\section*{Notes on the thin deposit and its fixed-surface twin}

\paragraph{What is claimed.}
Arsenic lies as a thin sheet on the top face $y=0$ of a polysilicon film, and one grain boundary runs straight down from that face. Let $c_{\rm const}(x,y,t)$ be the concentration in the grain when the face is held at $c_0$ (Whipple's problem). Let $c_{\rm inst}(x,y,t)$ be the concentration when $M$ atoms per area are placed on the face at $t=0$ and the face then passes no atoms (Suzuoka's problem). With the same grain and the same boundary,
\begin{equation}
c_{\rm inst}(x,y,t)=-\frac{M}{c_0}\,\frac{\partial c_{\rm const}(x,y,t)}{\partial y}.
\label{claim}
\end{equation}

\paragraph{The premises, with the segregation factor in view.}
The film fills $y\ge 0$ and is taken as infinitely deep. The boundary is a slab of width $\delta$ with a semi-infinite grain on each side. By symmetry one grain suffices, and $x\ge 0$ is measured from the edge of the slab. The diffusivities $D$ (grain) and $D_b$ (boundary) are constants. The concentration in the slab is uniform across its width and equals $s\,c(0,y,t)$, with a constant segregation factor $s$. The film is free of arsenic before $t=0$. Concentrations and their gradients vanish as $y\to\infty$, stay bounded as $x\to\infty$, and have Laplace transforms in time.

Fick's law in the grain, and the atom balance of a slab that exchanges atoms through two faces, read
\begin{equation}
\frac{\partial c}{\partial t}=D\left(\frac{\partial^2 c}{\partial x^2}+\frac{\partial^2 c}{\partial y^2}\right),\qquad x>0,
\label{grain}
\end{equation}
\begin{equation}
s\,\frac{\partial c}{\partial t}=s D_b\,\frac{\partial^2 c}{\partial y^2}+\frac{2D}{\delta}\,\frac{\partial c}{\partial x},\qquad x=0.
\label{slab}
\end{equation}
The last term has a plus sign because each grain receives the flux $-D\,\partial c/\partial x$ from the slab.

The deposit is $M\,\delta(y)$ in the grain and $sM\,\delta(y)$ in the slab, where the delta function obeys $\int_0^\infty\delta(y)\,dy=1$. The factor $s$ in the second amount is needed, as a later note proves.

\paragraph{Why a fixed surface turns into a reflecting one.}
Equations (\ref{grain}) and (\ref{slab}) have coefficients independent of $y$, so $\partial c_{\rm const}/\partial y$ obeys them too. On the face, at $x>0$ and $t>0$, $c_{\rm const}=c_0$ for all $x$ and $t$. Hence $\partial c_{\rm const}/\partial t$ and $\partial^2c_{\rm const}/\partial x^2$ vanish there, and (\ref{grain}) leaves
\begin{equation}
\left.\frac{\partial^2c_{\rm const}}{\partial y^2}\right|_{y=0}=0 .
\end{equation}
This is the zero-flux condition for $\partial c_{\rm const}/\partial y$. The initial sheet, its amount and the uniqueness of the solution remain to be settled. Transforms settle all three together.

\paragraph{The fixed surface, transformed.}
Use a sine transform in depth and a Laplace transform in time:
\begin{equation}
C(x)=\int_0^\infty\! dt\,e^{-pt}\int_0^\infty\! dy\,\sin(ky)\,c_{\rm const},\qquad k,p>0 .
\end{equation}
Two integrations by parts turn $\partial^2c/\partial y^2$ into $kc_0/p-k^2C$. Equations (\ref{grain}) and (\ref{slab}) become
\begin{equation}
pC=D\left(C''-k^2C+\frac{kc_0}{p}\right),
\end{equation}
\begin{equation}
spC(0)=sD_b\left(-k^2C(0)+\frac{kc_0}{p}\right)+\frac{2D}{\delta}C'(0).
\end{equation}
Put $q=\sqrt{k^2+p/D}$. Boundedness removes $e^{+qx}$, so
\begin{equation}
C=\frac{Dkc_0}{p(p+Dk^2)}+A\,e^{-qx}.
\label{C}
\end{equation}
Insert this in the slab equation and collect $A$. The source terms combine through $D_b(p+Dk^2)-D(p+D_bk^2)=p(D_b-D)$, which gives
\begin{equation}
A=\frac{s\,k\,c_0\,(D_b-D)}{(p+Dk^2)\,N},\qquad
N=s(p+D_bk^2)+\frac{2Dq}{\delta}.
\label{A}
\end{equation}

\paragraph{The deposit, transformed.}
Zero flux at the face calls for the cosine transform, since $\partial^2c/\partial y^2$ then becomes $-k^2G$ with no surface term. Let $G(x)$ be the cosine and Laplace transform of $c_{\rm inst}$. The sheet enters as the initial value:
\begin{equation}
pG-M=D\,(G''-k^2G),
\end{equation}
\begin{equation}
spG(0)-sM=-sD_bk^2G(0)+\frac{2D}{\delta}G'(0).
\label{slabG}
\end{equation}
The bounded solution is
\begin{equation}
G=\frac{M}{p+Dk^2}+B\,e^{-qx},\qquad
B=-\frac{s\,M\,k^2\,(D_b-D)}{(p+Dk^2)\,N}.
\label{G}
\end{equation}

\paragraph{Closing the argument.}
One integration by parts gives the cosine and Laplace transform of $-\partial c_{\rm const}/\partial y$ as $c_0/p-kC$. By (\ref{C}) and (\ref{A}),
\begin{equation}
\frac{c_0}{p}-kC
=\frac{c_0}{p}\left(1-\frac{Dk^2}{p+Dk^2}\right)-kA\,e^{-qx}
=\frac{c_0}{p+Dk^2}-kA\,e^{-qx}.
\end{equation}
Since $-kA=(c_0/M)B$, the right-hand side is $(c_0/M)\,G$. Both transforms determine their originals uniquely, so (\ref{claim}) follows. The value of $c_0$ cancels, because $C$ is proportional to it.

\paragraph{Why the mouth of the boundary must receive $sM$.}
Suppose the slab received $m_b$ atoms per area of its mouth instead. Then $sM$ in (\ref{slabG}) is replaced by $m_b$, and $B$ gains the term $(m_b-sM)/N$. This vanishes if and only if $m_b=sM$. A deposit of the same areal density $M$ on grain and boundary therefore satisfies (\ref{claim}) when $s=1$.

\paragraph{A form that can be evaluated.}
Let $D_b>D$ and $\Delta=D_b/D$. Because $p+Dk^2=Dq^2$ and $p+D_bk^2=D[q^2+(\Delta-1)k^2]$,
\begin{equation}
B=-\frac{M}{D}\,\frac{(\Delta-1)k^2}{q^2\left[q^2+(\Delta-1)k^2+2q/(s\delta)\right]}.
\end{equation}
The bracket is positive, so its reciprocal is $\int_0^\infty d\lambda\,e^{-\lambda[\cdots]}$. For $a\ge0$ and $P>0$ the Laplace pair
\begin{equation}
\int_0^\infty e^{-Pt}\,{\rm erfc}\!\left(\frac{a}{2\sqrt{Dt}}\right)dt=\frac{e^{-a\sqrt{P/D}}}{P}
\end{equation}
applies with $P=p+Dk^2$ and $a=x+2\lambda/(s\delta)$. The factor $e^{-\lambda q^2}=e^{-\lambda P/D}$ delays the original by $\lambda/D$, and the shift from $p$ to $P$ multiplies it by $e^{-Dk^2t}$. The boundary part of the cosine transform at time $t$ is thus
\begin{equation}
-M(\Delta-1)k^2\int_0^{Dt}\! d\lambda\;e^{-k^2L}\;
{\rm erfc}\!\left(\frac{x+2\lambda/(s\delta)}{2\sqrt{Dt-\lambda}}\right),
\end{equation}
with $L=Dt+(\Delta-1)\lambda$. The integrands have one sign, so the order of the $\lambda$ and $t$ integrals may be exchanged.

The inverse cosine transform needs
\begin{equation}
\frac{2}{\pi}\int_0^\infty k^2e^{-k^2L}\cos(ky)\,dk
=\frac{1}{\sqrt{\pi L}}\left(\frac{1}{2L}-\frac{y^2}{4L^2}\right)e^{-y^2/4L},
\end{equation}
which is minus the second $y$-derivative of $e^{-y^2/4L}/\sqrt{\pi L}$. Now set
\begin{equation}
\sigma=\frac{L}{Dt},\quad \eta=\frac{y}{\sqrt{Dt}},\quad \xi=\frac{x}{\sqrt{Dt}},\quad
\beta=\frac{(\Delta-1)\,s\,\delta}{2\sqrt{Dt}},
\end{equation}
\begin{equation}
E(\sigma)={\rm erfc}\!\left[\frac12\sqrt{\frac{\Delta-1}{\Delta-\sigma}}\left(\xi+\frac{\sigma-1}{\beta}\right)\right].
\end{equation}
With $(\Delta-1)\,d\lambda=Dt\,d\sigma$ the deposit spreads as
\begin{equation}
c_{\rm inst}=\frac{M}{\sqrt{\pi Dt}}\left[e^{-\eta^2/4}
+\int_1^\Delta\frac{d\sigma}{\sqrt\sigma}\left(\frac{\eta^2}{4\sigma^2}-\frac{1}{2\sigma}\right)e^{-\eta^2/4\sigma}E(\sigma)\right].
\label{suz}
\end{equation}
Integrating (\ref{claim}) from $y$ to infinity, where $c_{\rm const}$ vanishes, recovers Whipple's form:
\begin{equation}
\frac{c_{\rm const}}{c_0}={\rm erfc}\!\left(\frac{\eta}{2}\right)
+\frac{\eta}{2\sqrt\pi}\int_1^\Delta\frac{d\sigma}{\sigma^{3/2}}\,e^{-\eta^2/4\sigma}E(\sigma).
\label{whip}
\end{equation}

\paragraph{The sign of the boundary term at the face.}
Expression (\ref{suz}) is even and smooth in $y$, so its slope vanishes at $y=0$ for every $x\ge0$, the edge of the boundary included. At $y=0$ the integrand reduces to $-\frac12\sigma^{-3/2}E(\sigma)$, which is negative. The boundary therefore lowers the concentration at the face: atoms that go down the boundary are missing at its mouth. In (\ref{whip}) the corresponding term is positive at every $y>0$, because the fixed surface replaces the atoms that leave.

\paragraph{Numbers for an arsenic sheet on polysilicon.}
Take a dose $M=$ 10¹³ $\mathrm{cm^{-2}}$, the same on grain and boundary, and an anneal of 1800 s. The implant is represented by a sheet at $y=0$. The model parameters are assumed: $D=$ 10⁻¹⁵ $\mathrm{cm^2/s}$, $D_b=$ 5 × 10⁻¹² $\mathrm{cm^2/s}$, $\delta=$ 0.5 nm and $s=$ 1. This value of $s$ makes the uniform dose satisfy the condition on the mouth. The scales are
\begin{equation}
\sqrt{Dt},\qquad \Delta=\frac{D_b}{D},\qquad \beta=\frac{(\Delta-1)s\delta}{2\sqrt{Dt}},
\end{equation}
with the values 13.4 nm, 5000 and 93.2, in that order.

At the face, far from the boundary, $E$ tends to zero and (\ref{suz}) gives $M/\sqrt{\pi Dt}=$ 4.21 × 10¹⁸ $\mathrm{cm^{-3}}$. At the edge of the boundary, $x=0$, it gives 5.84 × 10¹⁷ $\mathrm{cm^{-3}}$, which is lower, as the sign of the integrand requires.

At a depth of 100 nm, where $\eta=$ 7.45, the edge concentration from (\ref{suz}) is 3.58 × 10¹⁷ $\mathrm{cm^{-3}}$. Far from the boundary the same depth holds 3.91 × 10¹² $\mathrm{cm^{-3}}$.

Near the face the grain holds less arsenic at the edge of the boundary than far from it, but deeper down the order reverses, because the far profile falls steeply while the edge profile declines only slowly. The curves give $c_{\rm inst}$ from (\ref{suz}) against depth at these two positions, for $M=$ 10¹³ $\mathrm{cm^{-2}}$ and an anneal of 1800 s. The model parameters are held at $D=$ 10⁻¹⁵ $\mathrm{cm^2/s}$, $D_b=$ 5 × 10⁻¹² $\mathrm{cm^2/s}$, $\delta=$ 0.5 nm and $s=$ 1.

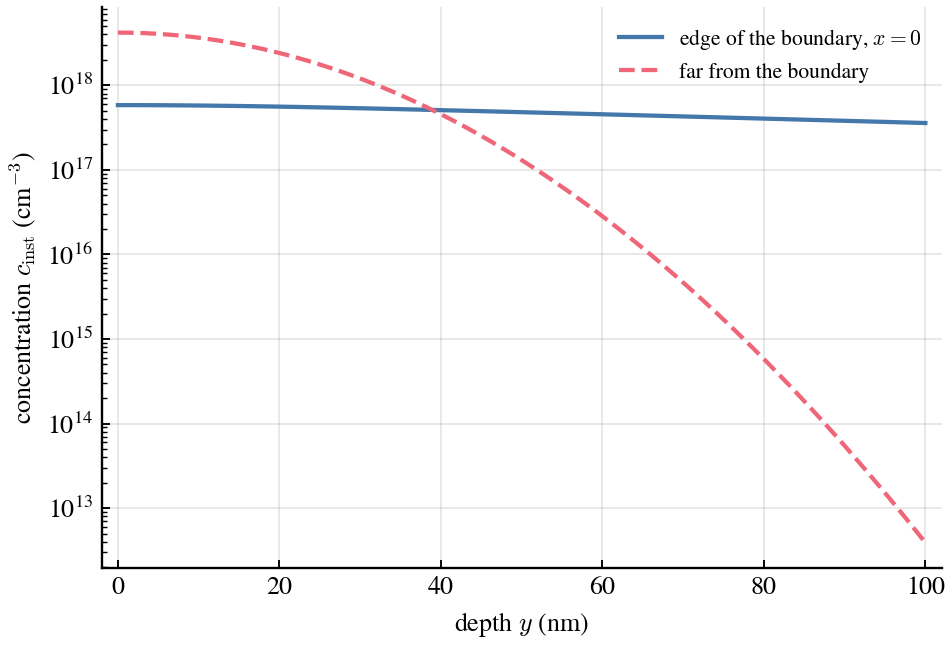

The derivative rule gives the edge value by a second route. Evaluate (\ref{whip}) at $\eta-h$ and $\eta+h$ with $h=$ 0.02, which yields $c_{\rm const}/c_0=$ 0.520450 and 0.518526. Then
\begin{equation}
c_{\rm inst}\simeq\frac{M}{\sqrt{Dt}}\;
\frac{(c_{\rm const}/c_0)_{\eta-h}-(c_{\rm const}/c_0)_{\eta+h}}{2h}
\end{equation}
amounts to 3.58 × 10¹⁷ $\mathrm{cm^{-3}}$, in agreement with the direct integral. These concentrations belong to the model with the assumed parameters.